# Creep raises the bonding pressure of an enclosed pad

## Problem

A fine-grained copper pad sits in a cavity of a dielectric and faces an identical pad across the bond plane. The dielectric surfaces are already bonded, and a small gap separates the pads. On heating, the copper surface rises and closes the gap. A two-hour anneal follows, during which the copper creeps. Find the vertical pressure on the copper–copper interface

- at the start of the anneal, before any creep,
- in the limit of complete creep relaxation,
- at the end of the two hours.

**Temperatures and time.** The pad is free of stress at $T_0$ = 25 °C. The gap closes at $T_c$ = 150 °C, with the whole surface touching at zero pressure. The anneal is at $T$ = 200 °C and lasts $t_a$ = 7200 s.

**Copper data** (compiled values):

| Quantity | Value | Source |
|---|---|---|
| $C_{11}$ | 168.3 GPa | Blaschke, room temperature |
| $C_{12}$ | 121.2 GPa | Blaschke, room temperature |
| $C_{44}$ | 75.7 GPa | Blaschke, room temperature |
| linear expansion $\alpha_{Cu}$ | 16.5 ppm/K | Kaye and Laby Online (NPL), 293 K |

**Model.**

- The dielectric has an assumed linear expansion $\alpha_d$ = 0.5 ppm/K. It expands thermally but does not yield to stress.
- The cavity walls are frictionless, and the pad fills the cavity laterally. Stress and strain in the pad are uniform, and strains are small.
- The bond plane is a mirror plane. After closure, the height of each pad therefore follows the expansion of the dielectric.
- The grains are randomly oriented, so the pad is treated as isotropic. Its shear modulus is taken as the Hill mean of the Voigt and Reuss values. The elastic constants and expansions are taken as independent of temperature.
- The copper stays elastic until the anneal temperature is reached. It then creeps at constant volume, with deviatoric creep strain rate $\dot e^{\,c}_{ij}=s_{ij}/(2\eta)$, where $s_{ij}$ is the deviatoric stress and $\eta$ = 10¹⁴ Pa s is an assumed creep viscosity.

## Solution

### Result

Let $z$ be vertical and $x,y$ lateral. Tensile stress is positive, and the pressures are $p_i=-\sigma_i$. Write $\Delta\alpha=\alpha_{Cu}-\alpha_d$. With Young's modulus $E$, Poisson's ratio $\nu$ and shear modulus $G$ of the pad, the vertical pressure after an anneal time $t$ is

$$p_z(t)=p_\infty-\frac{2q}{3}\,e^{-t/\tau},\qquad q=\frac{E\,\Delta\alpha\,(T_c-T_0)}{1-\nu},\qquad \tau=\frac{\eta}{G},$$

and its limit is

$$p_\infty=E\,\Delta\alpha\left[\frac{2(T_c-T_0)}{3(1-\nu)}+\frac{T-T_c}{1-2\nu}\right].$$

For the model pad, the pressure starts at 329 MPa, reaches 580 MPa after two hours and tends to 588 MPa.

### Derivation

**Heating to closure.** The lateral strain of the pad is $\alpha_d(T_c-T_0)$, while its free thermal strain would be $\alpha_{Cu}(T_c-T_0)$. The difference is elastic:

$$\varepsilon^{el}_x=\varepsilon^{el}_y=-\Delta\alpha\,(T_c-T_0).$$

The top is free, so $\sigma_z=0$. With $\sigma_x=\sigma_y=-q$, Hooke's law gives $\varepsilon^{el}_x=-(1-\nu)q/E$, from which the stated $q$ follows. The vertical elastic strain is $\varepsilon^{el}_z=2\nu q/E$. At closure the pad therefore carries a lateral pressure $q$, no vertical pressure, and a mean pressure $2q/3$.

**Heating from closure to the anneal temperature.** Now all three directions are confined. Each elastic strain changes by $-\Delta\alpha\,(T-T_c)$, so the elastic volume strain changes by three times this amount. With the bulk modulus $B=E/[3(1-2\nu)]$, every pressure rises by

$$p_e=3B\,\Delta\alpha\,(T-T_c)=\frac{E\,\Delta\alpha\,(T-T_c)}{1-2\nu}.$$

The anneal starts with $p_z=p_e$ and $p_x=p_y=p_e+q$.

**Mean pressure during creep.** At constant $T$, the total strain and the thermal strain are both fixed. Creep conserves volume, so the elastic volume strain is fixed too. The mean pressure therefore keeps its initial value

$$p_m=\frac{2(p_e+q)+p_e}{3}=p_e+\frac{2q}{3}.$$

**Vertical pressure during creep.** The vertical deviatoric stress is $s_z=\sigma_z+p_m=p_m-p_z$, which starts at $2q/3$. The total deviatoric strain is constant, so its elastic and creep rates add to zero:

$$\frac{\dot s_z}{2G}+\frac{s_z}{2\eta}=0\quad\Rightarrow\quad s_z=\frac{2q}{3}\,e^{-t/\tau}.$$

Then $p_z=p_m-s_z$ is the stated time law, with $p_\infty=p_m$. Inserting $p_e$ and $q$ gives the stated limit. The lateral pressures follow from the same mean:

$$p_x=p_y=p_m+\frac{q}{3}\,e^{-t/\tau}.$$

Creep thus transfers pressure from the side walls to the bond plane. The vertical pressure gains $2q/3$, and each lateral pressure loses $q/3$. For $\alpha_{Cu}>\alpha_d$ and $T_c>T_0$, $q$ is positive and the bonding pressure rises.

The accompanying vertical creep strain is the integral of $s_z/(2\eta)$ over time, which tends to $q/(3G)$. It is an extension. Since the height is fixed, the vertical elastic strain falls by the same amount, and this raises the pressure on the bond plane.

### Numbers

**Elastic moduli.** For a cubic crystal,

$$B=\frac{C_{11}+2C_{12}}{3},\qquad G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

These give $B$ = 137 GPa, $G_V$ = 54.8 GPa and $G_R$ = 40.1 GPa. The Hill mean is $G=(G_V+G_R)/2$ = 47.5 GPa. The isotropic relations

$$E=\frac{9BG}{3B+G},\qquad \nu=\frac{3B-2G}{2(3B+G)}$$

then give $E$ = 128 GPa and $\nu$ = 0.345.

**Thermal mismatch.** The expansion difference is $\Delta\alpha$ = 16 ppm/K. The temperature steps are $T_c-T_0$ = 125 K and $T-T_c$ = 50 K.

**Pressure before creep.**

$p_e$ = (128 GPa)(16 ppm/K)(50 K)/(1 − 2 × 0.345) = 329 MPa.

**Lateral pressure stored at closure.**

$q$ = (128 GPa)(16 ppm/K)(125 K)/(1 − 0.345) = 390 MPa.

**Limit.** Creep can add $2q/3$ = 260 MPa, so $p_\infty$ = 329 MPa + 260 MPa = 588 MPa.

**After two hours.** The relaxation time is $\tau$ = (10¹⁴ Pa s)/(47.5 GPa) = 2110 s. The anneal completes the fraction $1-e^{-t_a/\tau}$ = 0.967 of the rise.

Pressure in the pad is plotted against the time in the anneal, for gap closure at 150 °C, an anneal at 200 °C and $\eta$ = 10¹⁴ Pa s. The vertical pressure rises and the lateral pressure falls towards the constant mean pressure, with the vertical pressure changing by twice as much. Most of the change comes early in the anneal, and both curves are nearly level at its end.

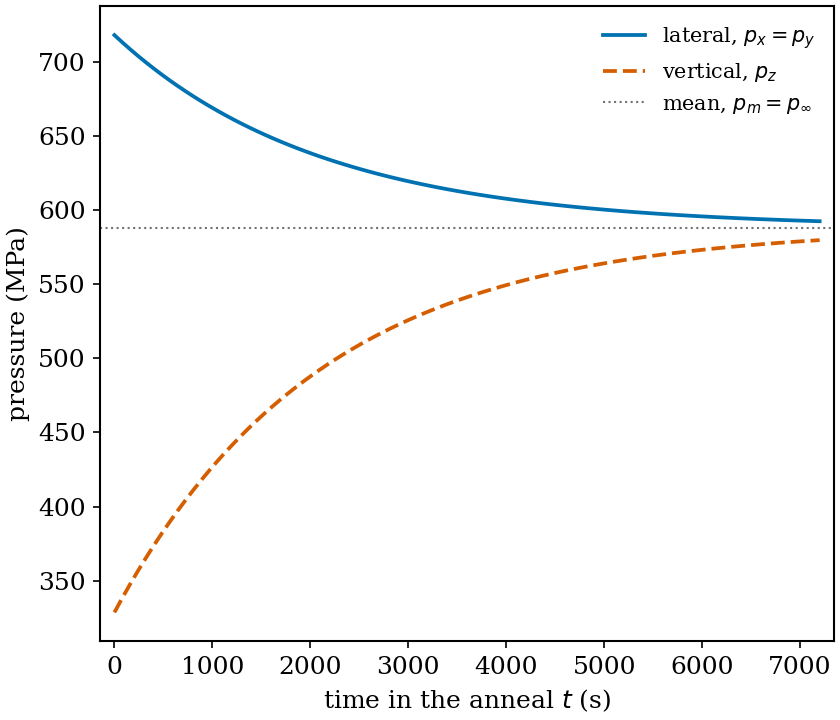

| Time in the anneal | Vertical pressure (MPa) | Lateral pressure (MPa) | Mean pressure (MPa) |
|---|---|---|---|
| start | 329 | 718 | 588 |
| two hours | 580 | 593 | 588 |
| limit | 588 | 588 | 588 |

The limiting vertical creep strain is $q/(3G)$ = 0.273 percent.

The viscosity sets the time scale through $\tau$ but does not enter $p_\infty$. The limit depends on the elastic moduli, the expansion difference and the two temperature steps.